## Appendix: Charge degeneracy in the flip-flop Rabi frequency

**Model.** A phosphorus donor in silicon shares one electron with a single orbital at the oxide interface. Let $\sigma_z=+1$ denote the donor and $\sigma_z=-1$ the interface, a distance $d$ apart. The magnetic field lies along $z$, the Zeeman energies are the same in both positions, and the contact hyperfine coupling $A\,\mathbf S\cdot\mathbf I$ (spins 1/2, $A$ an energy) acts on the donor. The antiparallel spin states $\uparrow\Downarrow$ and $\downarrow\Uparrow$ then form a closed pair with Pauli operators $s_x,s_z$, in which $\mathbf S\cdot\mathbf I=-\tfrac14+\tfrac12 s_x$. Up to a constant,

$$H=\frac{\varepsilon}{2}\sigma_z+\frac{E_c}{2}\sigma_x+\frac{E_f}{2}s_z+\frac A4(1+\sigma_z)s_x+\frac{eFd}{2}\cos(\omega t)\,\sigma_z .$$

The detuning $\varepsilon$ includes the hyperfine shift $-A/4$, and $E_f$ is the flip-flop energy to first order in $A$. The charge gap is $E=\sqrt{E_c^2+\varepsilon^2}$, so $E_c$ is its value at degeneracy.

**Where the assumption enters.** The assumption is $\varepsilon=0$. It sets both the gap and the charge transition element $q=\langle e|\sigma_z|g\rangle$, for which in general $q^2=E_c^2/E^2$.

Take $A$ small compared with $|E-E_f|$ and $E_f$. To first order in $A$, the drive operator connects the two spin states of the lower charge branch through

$$m=-\frac{Aq^2}{4}\left(\frac1{E+E_f}+\frac1{E-E_f}\right)=-\frac{A}{2}\,\frac{E_c^2}{E\,(E^2-E_f^2)} .$$

Spin mixing within the lower branch contributes two terms that cancel. For a weak resonant drive, the rotating-wave approximation gives the population-oscillation frequency $f_R$ through $hf_R=(eFd/2)|m|$:

$$hf_R(\varepsilon)=\frac{eFdA}{4}\,\frac{E_c^2}{E\,|E^2-E_f^2|},\qquad hf_R(0)=\frac{eFdA}{4}\,\frac{E_c}{|E_c^2-E_f^2|}.$$

**First correction.** With the drive retuned to resonance, and for $\varepsilon^2$ small compared with $E_c^2$ and $|E_c^2-E_f^2|$,

$$\frac{f_R(\varepsilon)}{f_R(0)}=1-\varepsilon^2\left[\frac1{2E_c^2}+\frac1{E_c^2-E_f^2}\right]+O(\varepsilon^4).$$

The linear term vanishes because $f_R$ is even in $\varepsilon$. For $E_c>E_f$ the correction lowers $f_R$. The quadratic term vanishes at $E_f=\sqrt3\,E_c$.

**Size for the shallow donor.** The donor lies 15 nm below the oxide. The interface charge is assumed to be centred 3 nm below it, so $d=$ 12 nm. The other assumed parameters are $E_c/h=$ 12 GHz, $E_f/h=$ 10 GHz, $A/h=$ 100 MHz and a drive amplitude $F=$ 20 V/m. At degeneracy they give $f_R=$ 0.396 MHz.

An assumed static field offset $\delta F=$ 500 V/m along the displacement produces $|\varepsilon|=e\,d\,\delta F$, or $|\varepsilon|/h=$ 1.45 GHz.

| Quantity | Reduction of $f_R$ (%) |
|---|---|
| Term $\varepsilon^2/(2E_c^2)$ | 0.731 |
| Term $\varepsilon^2/(E_c^2-E_f^2)$ | 4.78 |
| First correction, sum | 5.51 |
| Full expression in $\varepsilon$ | 5.26 |

The second term is the larger: the offset acts mainly by moving the charge gap away from the flip-flop energy. The Rabi frequency falls to 0.375 MHz according to the full expression. These values belong to the model with the stated parameters.

Compared with the full expression, the first correction overstates the fall of $f_R$, and the gap between them widens as the offset $\delta F$ grows. Both are plotted for a drive retuned to resonance, with $d=$ 12 nm, $E_c/h=$ 12 GHz, $E_f/h=$ 10 GHz, $A/h=$ 100 MHz and $F=$ 20 V/m held fixed. At the marked offset of 500 V/m, the one used in the table, the two curves are still close.

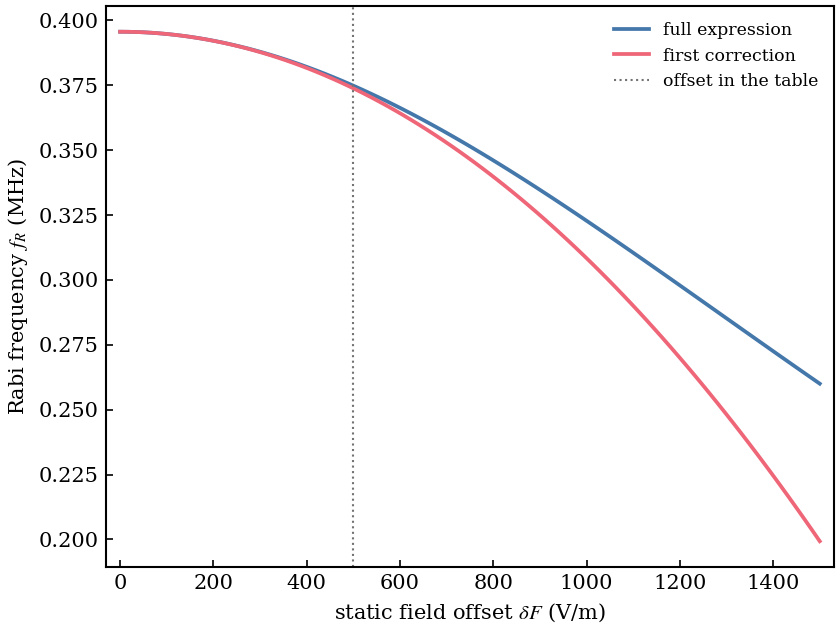

